# Maxwell capacitance matrix of a via and a line: signs, row sums and inversion from three readings

## Statement

**Premises.** Wires $1,\dots,N$ are equipotentials. The reference, conductor 0, is the grounded substrate joined to a grounded enclosure, so the dielectric fills a bounded region $\Omega$. The static permittivity $\varepsilon(\mathbf r)$ is scalar, independent of the field, piecewise smooth, and bounded between two positive constants. Conductor surfaces are smooth. Each wire faces at least one other conductor through a connected part of $\Omega$.

**Convention.** $V_i$ and $Q_i$ are the changes of potential and charge from the state in which all wires are at ground. Charges fixed in the dielectric therefore drop out. The matrix $C$ is defined by $Q_i=\sum_j C_{ij}V_j$.

**Result.**

1. $C_{ij}=C_{ji}$ and $C_{ii}>0$.
2. $C_{ij}\le 0$ for $i\ne j$.
3. $\sum_j C_{ij}\ge 0$, hence $C_{ii}\ge\sum_{j\ne i}|C_{ij}|$ (weak diagonal dominance).
4. The row sum is the branch capacitance $c_{i0}$ from wire $i$ to the reference in the equivalent network. It is the charge on wire $i$ per volt when all wires share one potential. With the other wires grounded, the capacitance of wire $i$ is $C_{ii}$ instead.

## Inverse problem

A Cu via (wire 1) stands beside a long line (wire 2) above a grounded substrate. Copper enters the model as an equipotential. The readings below were made for this exercise and rounded as data are. Each is the charge supplied to the driven wires per volt. The errors are taken as independent with zero mean, and the standard errors include rounding.

| Reading | Driven | Grounded | Value (fF) | Standard error (fF) |
|---|---|---|---|---|
| $R_1$ | via | line, substrate | 0.104 | 0.001 |
| $R_2$ | line | via, substrate | 1.866 | 0.002 |
| $R_{12}$ | via and line, tied | substrate | 1.843 | 0.0025 |

Find the branch capacitances $c_{10}$ (via to reference), $c_{20}$ (line to reference) and $c_{12}$ (via to line), with their errors. Then find the capacitance $C_{\rm f}$ of the via when the line floats with $Q_2=0$.

## Solution

$$c_{10}=\frac{R_1-R_2+R_{12}}{2},\qquad c_{20}=\frac{R_2-R_1+R_{12}}{2},\qquad c_{12}=\frac{R_1+R_2-R_{12}}{2}.$$

All three have the same standard error,

$$\sigma_c=\tfrac12\sqrt{\sigma_1^2+\sigma_2^2+\sigma_{12}^2}.$$

| Parameter | Value (fF) | Standard error (fF) | Relative error (%) |
|---|---|---|---|
| $c_{10}$ | 0.0405 | 0.0017 | 4.1 |
| $c_{20}$ | 1.8025 | 0.0017 | 0.093 |
| $c_{12}$ | 0.0635 | 0.0017 | 2.6 |

The matrix elements are $C_{11}=R_1$, $C_{22}=R_2$ and $C_{12}=C_{21}=-c_{12}$. With the line floating,

$$C_{\rm f}=R_1-\frac{c_{12}^2}{R_2},$$

which gives 0.1018 fF with a standard error of 0.0010 fF. For these data $c_{10}<C_{\rm f}<C_{11}$: the three states of the line give three different capacitances of the via.

## Proof of the sign structure

Let $u_j$ solve $\nabla\cdot(\varepsilon\nabla u_j)=0$ in $\Omega$, with $u_j=1$ on wire $j$ and $u_j=0$ on every other conductor. At dielectric interfaces $u_j$ and the normal component of $\varepsilon\nabla u_j$ are continuous. With $\mathbf n$ pointing from the conductor into the dielectric, Gauss's law gives

$$C_{ij}=-\oint_{S_i}\varepsilon\,\partial_n u_j\,dS .$$

**Symmetry and diagonal.** Apply the divergence theorem to $u_i\varepsilon\nabla u_j$. Interface terms cancel, and on the conductors $u_i$ differs from zero on $S_i$ alone, where it is 1. The outward normal of $\Omega$ is $-\mathbf n$, so

$$\int_\Omega\varepsilon\,\nabla u_i\cdot\nabla u_j\,dV=-\oint_{S_i}\varepsilon\,\partial_n u_j\,dS=C_{ij}.$$

The left side is symmetric in $i$ and $j$. For $i=j$ it is positive, because $u_i$ takes the values 1 and 0 on the boundary of one connected part of $\Omega$ and so is not constant there.

**Off-diagonal elements.** Put $v=\min(u_j,0)$, which vanishes on all conductors. The divergence theorem applied to $v\varepsilon\nabla u_j$ gives

$$0=\int_\Omega\varepsilon\,\nabla v\cdot\nabla u_j\,dV=\int_\Omega\varepsilon|\nabla v|^2\,dV .$$

Thus $v$ is constant in each connected part of $\Omega$ and zero on its boundary. Hence $v=0$ and $u_j\ge0$. On $S_i$ with $i\neq j$, $u_j$ has its minimum value 0, so $\partial_nu_j\ge0$ and $C_{ij}\le0$.

**Row sums.** Let $w=\sum_ju_j$, which is 1 on all wires and 0 on the reference. The same argument with $v=\max(w-1,0)$ gives $w\le1$. On $S_i$, $w$ has its maximum value, so $\partial_nw\le0$ and

$$\sum_jC_{ij}=-\oint_{S_i}\varepsilon\,\partial_nw\,dS\ge0 .$$

With $C_{ij}\le0$ off the diagonal, this is the stated dominance.

**Network form.** Writing $V_j=V_i+(V_j-V_i)$ in the definition of $C$ gives

$$Q_i=\Big(\sum_jC_{ij}\Big)V_i+\sum_{j\ne i}(-C_{ij})(V_i-V_j).$$

The first coefficient is $c_{i0}$, and the others are the branch capacitances $c_{ij}=-C_{ij}\ge0$.

**Zero row sum.** Let wire 1 be a sphere of radius $a$ inside a closed concentric shell, wire 2, of inner radius $b$, with uniform $\varepsilon$ between them. There $u_1+u_2=1$, so equal potentials leave no field in the gap and $C_{11}+C_{12}=0$, with $C_{12}=-4\pi\varepsilon ab/(b-a)$. The inequality for row sums therefore cannot be made strict under the premises used.

## Proof of the inversion

For two wires the network form gives

$$R_1=c_{10}+c_{12},\qquad R_2=c_{20}+c_{12},\qquad R_{12}=c_{10}+c_{20}.$$

In the tied state $V_1=V_2$, so the branch $c_{12}$ carries no charge. Adding two equations and subtracting the third gives each parameter. The three parameters are nonnegative if and only if

$$|R_1-R_2|\le R_{12}\le R_1+R_2 .$$

Here the bounds are 1.762 fF and 1.970 fF, and $R_{12}$ lies between them.

As $R_{12}$ grows, $c_{10}$ rises and $c_{12}$ falls by the same amount; $c_{10}$ is negative below the lower bound and $c_{12}$ above the upper one. The two branch capacitances of the via are plotted against the tied reading, with $R_1$ held at 0.104 fF and $R_2$ at 1.866 fF.

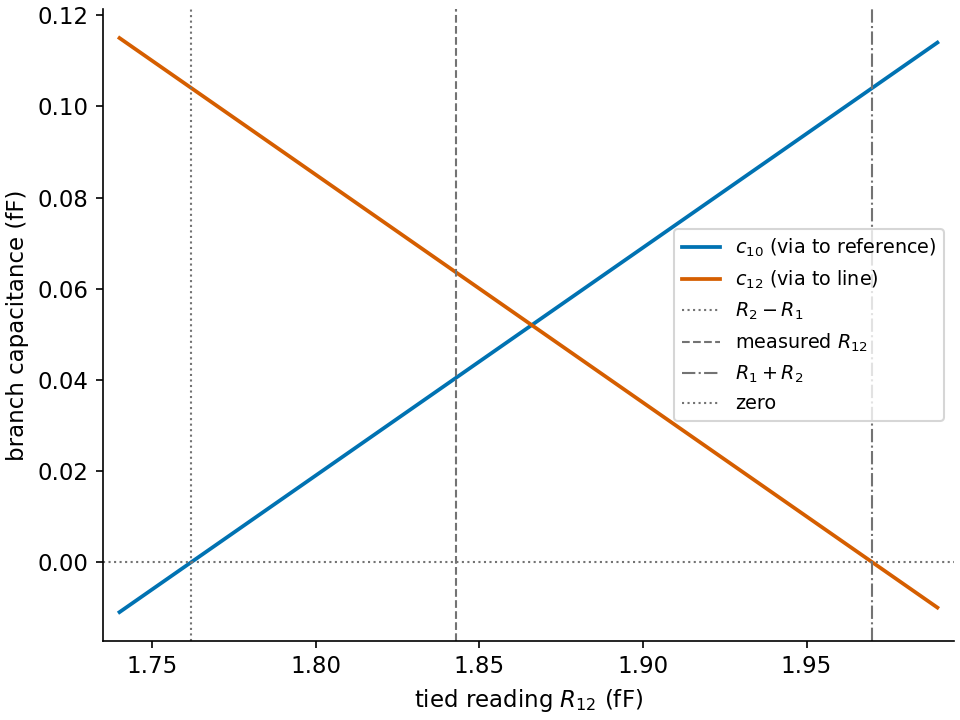

For the floating line, $Q_2=C_{21}V_1+C_{22}V_2=0$ gives $V_2=(c_{12}/R_2)V_1$. Inserting this in $Q_1=R_1V_1-c_{12}V_2$ gives $C_{\rm f}$.

## How data errors carry through

**Random errors.** Each parameter contains every reading with coefficient $\pm\tfrac12$. Independent errors add in squares, which gives $\sigma_c$. The parameters share their data, so their errors are correlated:

$$\operatorname{cov}(c_{10},c_{12})=\tfrac14\left(\sigma_1^2-\sigma_2^2-\sigma_{12}^2\right).$$

The correlation coefficient is −0.82. Including it, the variance of $c_{10}+c_{12}$ is $2\sigma_c^2+2\operatorname{cov}(c_{10},c_{12})=\sigma_1^2$, the variance of $R_1$, as it must be.

Even an error-free $R_1$ would leave $\sigma_c=\tfrac12\sqrt{\sigma_2^2+\sigma_{12}^2}$, or 0.0016 fF. The small via capacitances inherit their error mainly from the two readings that drive the line.

**Systematic errors.** A common gain factor $1+g$ in the readings multiplies every parameter by $1+g$. A common additive offset $\delta$ shifts every parameter by $\delta/2$.

**Floating line.** Set $k=c_{12}/R_2$. Differentiating $C_{\rm f}$, with $c_{12}$ expressed through the readings, gives to first order

$$\delta C_{\rm f}=(1-k)\,\delta R_1-k(1-k)\,\delta R_2+k\,\delta R_{12},$$

$$\sigma_{\rm f}^2=(1-k)^2\sigma_1^2+k^2(1-k)^2\sigma_2^2+k^2\sigma_{12}^2 .$$

Here $k$ is 0.0340, so the errors of the line readings enter $C_{\rm f}$ with small weights, and $\sigma_{\rm f}<\sigma_c$.